Coating uniformity on a concave mirror above a small source

A small source obeying the cosine law coats a concave spherical mirror that faces it. The source lies on the mirror axis at distance H from the vertex, and the mirror has radius of curvature R. The film thickness t at distance r from the axis then satisfies

t(r)/t(0) = 1 − (r²/2)(1/R − 2/H)² + O(r⁴),

and the film is uniform over the whole mirror when H = 2R. Both statements follow from one closed expression, derived below.

1. Premises and conventions

• The source is a point S with its surface normal along the mirror axis, pointing up at the vertex. It emits N atoms in total, all into the upper half-space.
• The number emitted per unit solid angle at angle φ from the axis is (N/π) cos φ. The factor 1/π normalises the law, since ∫ cos φ dΩ over the half-space is π.
• Atoms fly in straight lines without collisions and stick where they land.
• Each atom adds the same volume v to the film. The total emitted film volume is V = Nv.
• The thickness t is measured along the local surface normal. It is so small that the film does not change the geometry.
• The mirror is a spherical cap with r < R, and all of it lies above the plane of the source.

Heights z are counted upwards from S. The vertex is at z = H. The mirror is concave towards the source, so its centre of curvature C lies below the vertex, at height

a = H − R.

This height is negative if H < R. A mirror point P is labelled by the angle θ at C between the axis and the line CP. We write u = cos θ and w = 1 − u, so that

r = R sin θ,  w = 1 − √(1 − r²/R²),  0 ≤ w < 1.

2. Thickness deposited on a surface element

Let d be the distance SP, and let ψ be the angle at P between the flight direction and the surface normal n directed away from C. An element of area dA at P fills the solid angle dA cos ψ/d² as seen from S. It receives (N/π) cos φ · dA cos ψ/d² atoms. Multiplying by v and dividing by dA gives

t = V cos φ cos ψ/(π d²).  (1)

One cosine comes from the emission law, the other from the tilt of the receiving surface.

3. Distances and angles on the sphere

With the origin at S, the point P has radial coordinate R sin θ and height

z = a + Ru = H − Rw.

The squared distance is

d² = R² sin²θ + (a + Ru)² = a² + R² + 2aRu.

Replacing u by 1 − w and using a + R = H gives

d² = H² − 2aRw.  (2)

The unit normal n has radial component sin θ and vertical component cos θ. The projection of the vector SP on n is therefore

p = R sin²θ + (a + Ru)u = R + au = H − aw.

The two cosines are cos φ = z/d and cos ψ = p/d. Equation (1) becomes

t = V z p/(π d⁴).  (3)

This requires that no part of the mirror shadows another part. To check it, note first that p > 0 on the whole cap. If a ≤ 0, then p ≥ H. If a > 0, then aw < a < H. Suppose now that the flight path to P met the sphere at an earlier point Q. The path would enter the ball at Q and leave it at P, so the projection p at Q would be negative or zero. Such a point does not belong to the cap. Every mirror point is therefore reached directly, on its concave side.

4. Closed form of the thickness ratio

At the vertex w = 0, so z = p = d = H and

t(0) = V/(πH²).  (4)

Let q(r) = t(r)/t(0). Dividing (3) by (4) and inserting the expressions for z, p and d² gives

q = H² (H − Rw)(H − aw)/(H² − 2aRw)².  (5)

The product in the numerator is

(H − Rw)(H − aw) = H² − H(R + a)w + aRw² = H²(1 − w) + aRw².

The relative thickness loss is 1 − q. Over the common denominator (H² − 2aRw)², its numerator is

(H² − 2aRw)² − H⁴(1 − w) − H²aRw²
= H⁴w − 4aRH²w + 4a²R²w² − H²aRw²
= w(H² − 4aR)(H² − aRw).

Since H = a + R, the first bracket is a perfect square:

H² − 4aR = (a + R)² − 4aR = (a − R)² = (H − 2R)².

Hence

1 − q = w (H − 2R)² (H² − aRw)/(H² − 2aRw)².  (6)

No expansion in r has been made.

5. What the closed form says

Uniform film. If H = 2R, the right-hand side of (6) vanishes for every w. The thickness is the same at every point of the mirror, and by (4) it equals V/(4πR²).

Thin edge otherwise. If H ≠ 2R, the loss is positive for every r > 0. To see this, examine the factor H² − aRw. For a ≤ 0 it is at least H². For a > 0, the inequality 4aR ≤ (a + R)² = H² gives aRw < H²/4, so the factor exceeds 3H²/4. The other factors are positive too. The film is thus thickest at the vertex whether the source is too near or too far, and H = 2R is the one distance that gives uniformity.

6. Expansion near the axis

For small r at fixed R and H,

w = 1 − √(1 − r²/R²) = r²/(2R²) + O(r⁴).

The loss (6) already contains one factor w. To second order in r, the remaining factors can be taken at w = 0, where (H² − aRw)/(H² − 2aRw)² equals 1/H². This gives

1 − q = r²(H − 2R)²/(2R²H²) + O(r⁴).

Because (H − 2R)/(RH) = 1/R − 2/H, the result is

t(r)/t(0) = 1 − (r²/2)(1/R − 2/H)² + O(r⁴).  (7)

Two consequences are useful when setting up a coating run.

• Flat substrate. For R → ∞ at fixed r, (7) becomes 1 − 2r²/H². The closed form gives the same coefficient. In this limit Rw → 0, aw → 0 and 2aRw → −r², so (5) becomes q = 1/(1 + r²/H²)², whose expansion starts with 1 − 2r²/H².
• Error in source distance. Put H = 2R + δ. Then 1/R − 2/H = δ/(RH), and the second-order loss is r²δ²/(2R²H²). A small distance error δ enters through its square, so the loss has no term linear in δ.

7. Why H = 2R works

At H = 2R the source lies on the sphere of which the mirror is a part. The triangle SCP has two equal sides, SC = CP = R. Its angles at S and P are therefore equal. The angle at S is φ and the angle at P is ψ, so φ = ψ. The base of this triangle is d = 2R cos φ. Equation (1) then gives

t = V cos²φ/(π · 4R² cos²φ) = V/(4πR²).

The two cosines cancel the change in distance at every point.

8. Check by counting atoms

The fraction of all atoms emitted within angle φ of the axis is

F = ∫₀^φ (1/π) cos φ′ · 2π sin φ′ dφ′ = sin²φ = r²/d².  (8)

The same fraction must land on the part of the mirror inside the circle of radius r. To verify this, write F = R²(1 − u²)/d² with d² = a² + R² + 2aRu, and differentiate:

dF/du = −2R²[u d² + aR(1 − u²)]/d⁴.

The square bracket equals u(a² + R²) + aR(1 + u²) = (a + Ru)(R + au) = zp. With du/dθ = −sin θ,

dF/dθ = 2R² sin θ · zp/d⁴.

By (3), this is t · 2πR² sin θ/V, the fraction deposited per unit θ on a ring of the sphere. Since F = 0 at θ = 0, the deposited and emitted amounts agree for every r. Equation (8) also gives the share of the source material that a mirror of edge radius r collects.

9. Numerical illustration: a collector substrate

A collector substrate has an edge radius of 200 mm, measured from the axis, and its vertex is 600 mm from the source. The radius of curvature is an assumed 500 mm. The numbers below belong to this model mirror.

At the edge, w = 0.0835. The edge point is at height z = 558 mm above the source plane, so the premise on the mirror position is met.

Relative thickness loss at the edge:
• second-order formula (7): 3.56 %
• closed form (6): 3.84 %

The closed form gives the larger loss here.

Now let the mirror carry a two-material multilayer. Each material comes in turn from a source at the same point and obeys the premises above. Both layer thicknesses then scale with the same q(r), and so does the period. For an assumed period of 7 nm at the vertex, the period at the edge is 6.73 nm, a decrease of 0.269 nm. By (8), the substrate collects 11.4 % of the emitted material.

Moving the source to H = 2R = 1000 mm removes the thickness variation. The vertex thickness per emitted volume falls as 1/H² by (4), so the same vertex thickness then needs 2.78 times as much emitted material.

The vanishing of the loss (6) at H = 2R is illustrated by plotting 1 − q against the source distance H for three distances r from the axis, with R fixed at 500 mm. All three curves reach zero at the same source distance, and they rise on both sides of it, more steeply when the source is too near.

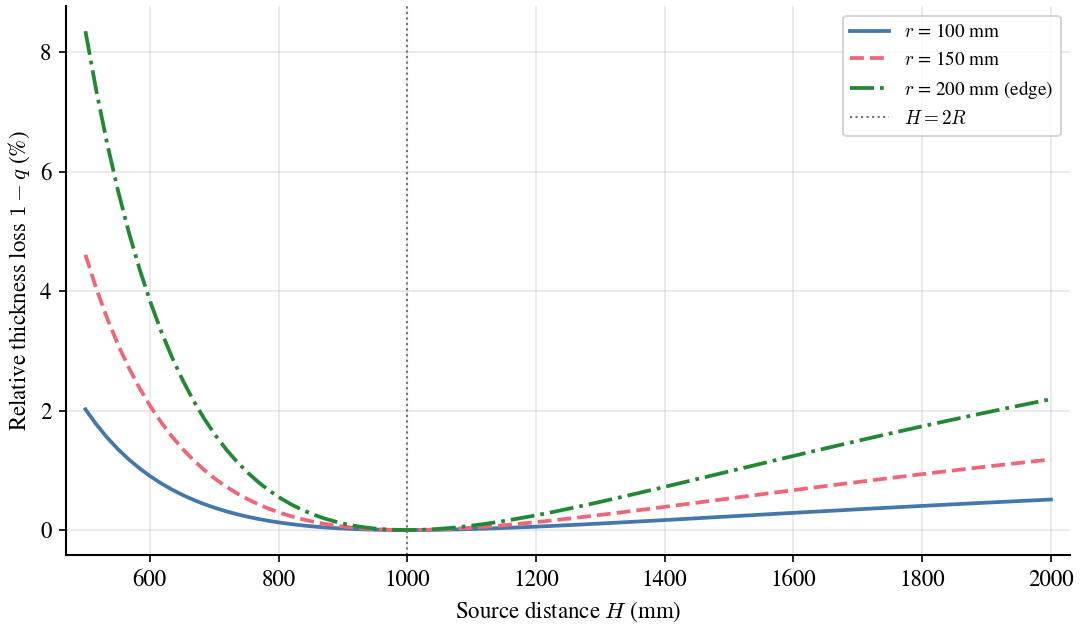

